# Coherent one-phonon scattering and the B1g and Eg modes of rutile

**Conventions.** A neutron goes from wavevector $\mathbf k$ and energy $E$ to $\mathbf k'$ and $E'$. The transfers to the crystal are $\mathbf Q=\mathbf k-\mathbf k'$ and $\hbar\omega=E-E'$. The crystal has $N$ cells of volume $v_0$, with cell origins $\mathbf l$ and atoms at $\mathbf l+\mathbf d$. Atom $d$ has mass $M_d$ and real mean scattering length $b_d$. The forces are harmonic, the crystal is in thermal equilibrium at temperature $T$, and the Born approximation holds. The displacement operator is

$$\mathbf u_{ld}(t)=\sum_{\mathbf qj}\sqrt{\frac{\hbar}{2NM_d\omega_{\mathbf qj}}}\left[\mathbf e_d\,a_{\mathbf qj}e^{i(\mathbf q\cdot\mathbf l-\omega_{\mathbf qj}t)}+\mathbf e_d^*\,a^\dagger_{\mathbf qj}e^{-i(\mathbf q\cdot\mathbf l-\omega_{\mathbf qj}t)}\right],$$

where $\mathbf e_d$ stands for $\mathbf e_{d}(\mathbf qj)$, with $\sum_d|\mathbf e_d|^2=1$. The phase contains $\mathbf l$, not $\mathbf l+\mathbf d$. The sum runs over the $N$ wavevectors of the first zone. The coherent cross-section of the whole crystal is

$$\frac{d^2\sigma}{d\Omega\,dE'}=\frac{k'}{k}\frac{1}{2\pi\hbar}\sum_{ld,\,l'd'}b_db_{d'}\,e^{i\mathbf Q\cdot(\mathbf l'+\mathbf d'-\mathbf l-\mathbf d)}\int_{-\infty}^{\infty}dt\,e^{-i\omega t}\left\langle e^{-i\mathbf Q\cdot\mathbf u_{ld}(0)}e^{i\mathbf Q\cdot\mathbf u_{l'd'}(t)}\right\rangle .$$

## Problem 1. The one-phonon term

Reduce the thermal average to a displacement correlation function, and isolate the part that changes one phonon number by one.

**Solution.** Put $A=-i\mathbf Q\cdot\mathbf u_{ld}(0)$ and $B=i\mathbf Q\cdot\mathbf u_{l'd'}(t)$. Both are linear in the ladder operators, so $[A,B]$ is a number and

$$e^Ae^B=e^{A+B}e^{[A,B]/2}.$$

For an operator $C$ linear in the ladder operators, Bloch's theorem gives $\langle e^C\rangle=e^{\langle C^2\rangle/2}$ in a harmonic thermal state. With $C=A+B$,

$$\langle e^Ae^B\rangle=\exp\left(\tfrac12\langle A^2\rangle+\tfrac12\langle B^2\rangle+\langle AB\rangle\right)=e^{-W_d-W_{d'}}e^{\langle AB\rangle},\qquad W_d=\tfrac12\langle(\mathbf Q\cdot\mathbf u_{ld})^2\rangle .$$

Expand $e^{\langle AB\rangle}=1+\langle AB\rangle+\dots$. The 1 gives elastic scattering, and the linear term is the one-phonon term. Let $n_{\mathbf qj}=[\exp(\hbar\omega_{\mathbf qj}/k_BT)-1]^{-1}$. From $\langle aa^\dagger\rangle=n+1$ and $\langle a^\dagger a\rangle=n$,

$$\langle AB\rangle=\sum_{\mathbf qj}\frac{\hbar}{2N\sqrt{M_dM_{d'}}\,\omega_{\mathbf qj}}\Big[(n_{\mathbf qj}+1)(\mathbf Q\cdot\mathbf e_d)(\mathbf Q\cdot\mathbf e_{d'}^*)e^{-i\mathbf q\cdot(\mathbf l'-\mathbf l)+i\omega_{\mathbf qj}t}+n_{\mathbf qj}(\mathbf Q\cdot\mathbf e_d^*)(\mathbf Q\cdot\mathbf e_{d'})e^{i\mathbf q\cdot(\mathbf l'-\mathbf l)-i\omega_{\mathbf qj}t}\Big].$$

## Problem 2. The lattice sum

Show that for large $N$

$$\sum_{ll'}e^{i\mathbf K\cdot(\mathbf l'-\mathbf l)}\to N\frac{(2\pi)^3}{v_0}\sum_{\mathbf G}\delta(\mathbf K-\mathbf G),$$

where $\mathbf G$ runs over the reciprocal lattice.

**Solution.** Take first a row of $N_1$ cells with phase $x$ per cell. The double sum is

$$\left|\sum_{m=0}^{N_1-1}e^{imx}\right|^2=\frac{\sin^2(N_1x/2)}{\sin^2(x/2)}.$$

Integrated over one period, the terms with $m\neq m'$ vanish and the $N_1$ diagonal terms give $2\pi N_1$. Away from $x=2\pi p$, with $p$ an integer, the function stays below $1/\sin^2(x/2)$ however large $N_1$ is. Divided by $N_1$, it therefore tends to $2\pi\sum_p\delta(x-2\pi p)$.

A block crystal gives the product of three such factors, with $x_i=\mathbf K\cdot\mathbf a_i$ for the primitive vectors $\mathbf a_i$. Since $d^3x=v_0\,d^3K$, the product of the three delta functions is $\delta(\mathbf K-\mathbf G)/v_0$, which proves the statement.

## Problem 3. The cross-section

Assemble the coherent one-phonon cross-section.

**Solution.** In the creation term the time integral is

$$\int dt\,e^{-i(\omega-\omega_{\mathbf qj})t}=2\pi\,\delta(\omega-\omega_{\mathbf qj}),$$

and the lattice sum has $\mathbf K=\mathbf Q-\mathbf q$. In the annihilation term the signs of $\omega_{\mathbf qj}$ and $\mathbf q$ are reversed. The sums over $d$ and $d'$ are complex conjugates of each other, so they form a squared modulus. The constants combine to

$$\frac{1}{2\pi\hbar}\cdot\frac{\hbar}{2N\omega_{\mathbf qj}}\cdot2\pi\cdot N\frac{(2\pi)^3}{v_0}=\frac{(2\pi)^3}{2v_0\,\omega_{\mathbf qj}} .$$

Hence

$$\boxed{\frac{d^2\sigma}{d\Omega\,dE'}=\frac{k'}{k}\frac{(2\pi)^3}{2v_0}\sum_{\mathbf G\mathbf qj}\frac{1}{\omega_{\mathbf qj}}\Big[|F^+_{\mathbf qj}|^2(n_{\mathbf qj}+1)\,\delta(\omega-\omega_{\mathbf qj})\,\delta(\mathbf Q-\mathbf q-\mathbf G)+|F^-_{\mathbf qj}|^2\,n_{\mathbf qj}\,\delta(\omega+\omega_{\mathbf qj})\,\delta(\mathbf Q+\mathbf q-\mathbf G)\Big]}$$

with the inelastic structure factors

$$F^+_{\mathbf qj}=\sum_d\frac{b_d}{\sqrt{M_d}}e^{-W_d}e^{i\mathbf Q\cdot\mathbf d}\,(\mathbf Q\cdot\mathbf e_d^*),\qquad F^-_{\mathbf qj}=\sum_d\frac{b_d}{\sqrt{M_d}}e^{-W_d}e^{i\mathbf Q\cdot\mathbf d}\,(\mathbf Q\cdot\mathbf e_d).$$

Creation carries the conjugate eigenvector. For real eigenvectors the two structure factors coincide.

## Problem 4. Weight per cell

For closely spaced $\mathbf q$, find the weight $P_j$ in

$$\frac{d^2\sigma}{d\Omega\,dE'}=N\frac{k'}{k}P_j\,\delta(\hbar\omega-\hbar\omega_j)$$

for creation in branch $j$. Check it on one oscillator at $T=0$.

**Solution.** Replace $\sum_{\mathbf q}$ by $Nv_0(2\pi)^{-3}\int d^3q$. The wavevector delta function then selects the $\mathbf q$ that differs from $\mathbf Q$ by a reciprocal lattice vector. With $\delta(\omega-\omega_j)=\hbar\,\delta(\hbar\omega-\hbar\omega_j)$,

$$P_j=\frac{\hbar\,(n_j+1)}{2\omega_j}|F_j^+|^2 .$$

For the check, take atoms of mass $M$ and scattering length $b$ that vibrate independently along $\mathbf Q$ with frequency $\omega_0$. Let $\eta^2=\hbar Q^2/(2M\omega_0)$. At $T=0$, $2W=\eta^2$ and $n=0$, so the formula gives $P=b^2\eta^2e^{-\eta^2}$. Directly, $e^{iQx}=e^{-\eta^2/2}e^{i\eta a^\dagger}e^{i\eta a}$, so

$$|\langle1|e^{iQx}|0\rangle|^2=\eta^2e^{-\eta^2},$$

and multiplication by $b^2$ gives the same weight.

## Problem 5. Eigenvectors of the B1g and Eg modes

Rutile has Ti at $(0,0,0)$ and $(\frac12,\frac12,\frac12)$. Its oxygen atoms are

- O1 at $(\xi,\xi,0)$ and O2 at $(-\xi,-\xi,0)$,
- O3 at $(\frac12+\xi,\frac12-\xi,\frac12)$ and O4 at $(\frac12-\xi,\frac12+\xi,\frac12)$,

in units of the tetragonal cell edges. With $x$ and $y$ along the $a$ axes, B1g transforms as $x^2-y^2$ and Eg as $(xz,yz)$. Find the eigenvectors at $\mathbf q=0$.

**Solution.** Both modes are even under inversion. Inversion maps each Ti onto itself or a lattice translate, so its displacement equals its own negative and vanishes. Inversion exchanges O1 with O2 and O3 with O4, hence $\mathbf e_2=-\mathbf e_1$ and $\mathbf e_4=-\mathbf e_3$.

*B1g.* The mode is even under the twofold rotation about $z$, which takes O1 to O2. This requires $\mathbf e_2=(-e_{1x},-e_{1y},e_{1z})$, and with $\mathbf e_2=-\mathbf e_1$ it gives $e_{1z}=0$. The mode is odd under $(x,y,z)\to(y,x,-z)$, which leaves O1 in place, so $e_{1y}=-e_{1x}$. It is also odd under the screw operation $(x,y,z)\to(\frac12-y,\frac12+x,\frac12+z)$, which takes O1 to O4, so $\mathbf e_4$ is minus the rotated $\mathbf e_1$. After normalisation,

$$\mathbf e_1=-\mathbf e_2=\frac{(-1,1,0)}{2\sqrt2},\qquad \mathbf e_4=-\mathbf e_3=\frac{(1,1,0)}{2\sqrt2}.$$

The oxygen pairs around the two Ti atoms turn about $z$ in opposite senses.

*Eg.* The modes are odd under the twofold rotation about $z$, so $\mathbf e_2=(e_{1x},e_{1y},-e_{1z})$. With $\mathbf e_2=-\mathbf e_1$, the components $e_{1x}$ and $e_{1y}$ vanish. The same holds for O3 and O4. Two free amplitudes remain, and they span the degenerate pair:

$$\text{(i)}\ \ \mathbf e_1=-\mathbf e_2=\frac{\hat{\mathbf z}}{\sqrt2},\qquad\text{(ii)}\ \ \mathbf e_3=-\mathbf e_4=\frac{\hat{\mathbf z}}{\sqrt2},$$

with the other atoms at rest in each case.

## Problem 6. Structure factors in zone $(hkl)$

Evaluate $|F|^2$ at $\mathbf Q=\mathbf G=2\pi(h/a,k/a,l/c)$, taking one common $W$ for all oxygen atoms. Which zones extinguish each mode?

**Solution.** Write $|F|^2=b_O^2M_O^{-1}e^{-2W}|S|^2$. The phases $\mathbf Q\cdot\mathbf d$ are $\pm2\pi\xi(h+k)$ for O1 and O2, and $\pi(h+k+l)\pm2\pi\xi(h-k)$ for O3 and O4. Opposite displacements turn each pair of exponentials into a sine.

For B1g,

$$|S_{B}|^2=\frac{2\pi^2}{a^2}\,\mathcal B^2,\qquad \mathcal B=(h-k)\sin[2\pi\xi(h+k)]+(-1)^{h+k+l}(h+k)\sin[2\pi\xi(h-k)].$$

For Eg, the intensities of the two degenerate partners add:

$$|S_E|^2=\frac{8\pi^2}{c^2}\,\mathcal E,\qquad \mathcal E=l^2\left\{\sin^2[2\pi\xi(h+k)]+\sin^2[2\pi\xi(h-k)]\right\}.$$

B1g vanishes for $h=\pm k$, and for $k=0$ with $h+l$ odd. Eg vanishes for $l=0$ and for $h=k=0$.

## Problem 7. Rutile TiO₂ in five zones

Compare the phonon-creation weights of the two modes at $T=$ 295 K in the zones (200), (210), (211), (112) and (002).

**Data.** The compiled lattice constants are $a=$ 4.59308 Å and $c=$ 2.95889 Å (295 K; listed by Burdett 1987). The remaining parameters define a model crystal and are assumed:

- oxygen coordinate $\xi=$ 0.3 and scattering length $b_O=$ 6 fm;
- mode energies $\hbar\omega_B=$ 18 meV for B1g and $\hbar\omega_E=$ 55 meV for Eg;
- isotropic mean-square oxygen displacement along any one direction $U=$ 0.005 Å², so that $2W=Q^2U$.

The oxygen mass is $M_O=$ 16 amu.

**Solution.** The occupation numbers are $n_B=$ 0.971 and $n_E=$ 0.130. Problems 4 and 6 give

$$P_B=\frac{\hbar^2b_O^2(n_B+1)}{2M_O\,\hbar\omega_B}e^{-Q^2U}\frac{2\pi^2}{a^2}\mathcal B^2,\qquad P_E=\frac{\hbar^2b_O^2(n_E+1)}{2M_O\,\hbar\omega_E}e^{-Q^2U}\frac{8\pi^2}{c^2}\mathcal E .$$

| Zone | $Q$ (Å⁻¹) | $P_B$ (fm² sr⁻¹ per cell) | $P_E$ (fm² sr⁻¹ per cell) |
|---|---|---|---|
| (200) | 2.74 | 2.57 | 0 |
| (210) | 3.06 | 5.44 | 0 |
| (211) | 3.72 | 2.31 | 1.02 |
| (112) | 4.67 | 0 | 1.08 |
| (002) | 4.25 | 0 | 0 |

Among these zones, (210) gives the model's largest B1g weight and has no Eg contribution. Zone (112) gives the largest Eg weight and has no B1g contribution. In (211) both modes appear, with $P_B/P_E=$ 2.27.

The step from (210) to (211) shows the interference between the two oxygen pairs. The two terms of $\mathcal B$ are −0.588 and −2.85 in (210), where they add. In (211) they are −0.588 and 2.85, and they partly cancel. The B1g weight falls by a factor of 2.36, which includes the change in $e^{-Q^2U}$.

The B1g weight in (210) is compared with that in (211) as the oxygen coordinate $\xi$ varies, with $T=$ 295 K, $\hbar\omega_B=$ 18 meV, $U=$ 0.005 Å² and the other parameters of the model held fixed. The (210) weight falls steadily with $\xi$ over the plotted range. Beyond the model's $\xi=$ 0.3 the two curves cross, and (211) becomes the stronger zone.

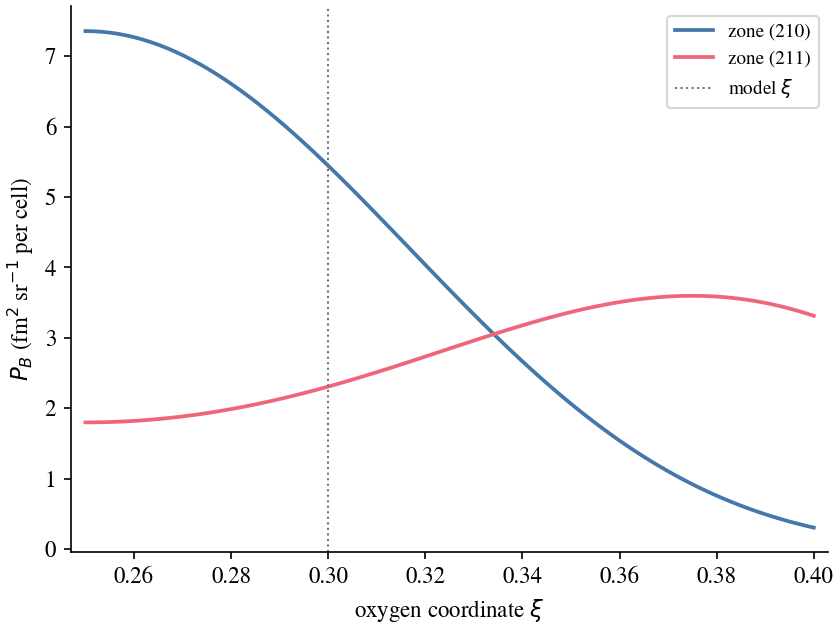

At $\mathbf q=0$ the eigenvectors are real, so $|F^+|=|F^-|$ at the same $\mathbf Q$. The annihilation weight is therefore the creation weight times $n/(n+1)=e^{-\hbar\omega_j/k_BT}$. This factor is 0.493 for B1g and 0.115 for Eg in every zone where the mode appears.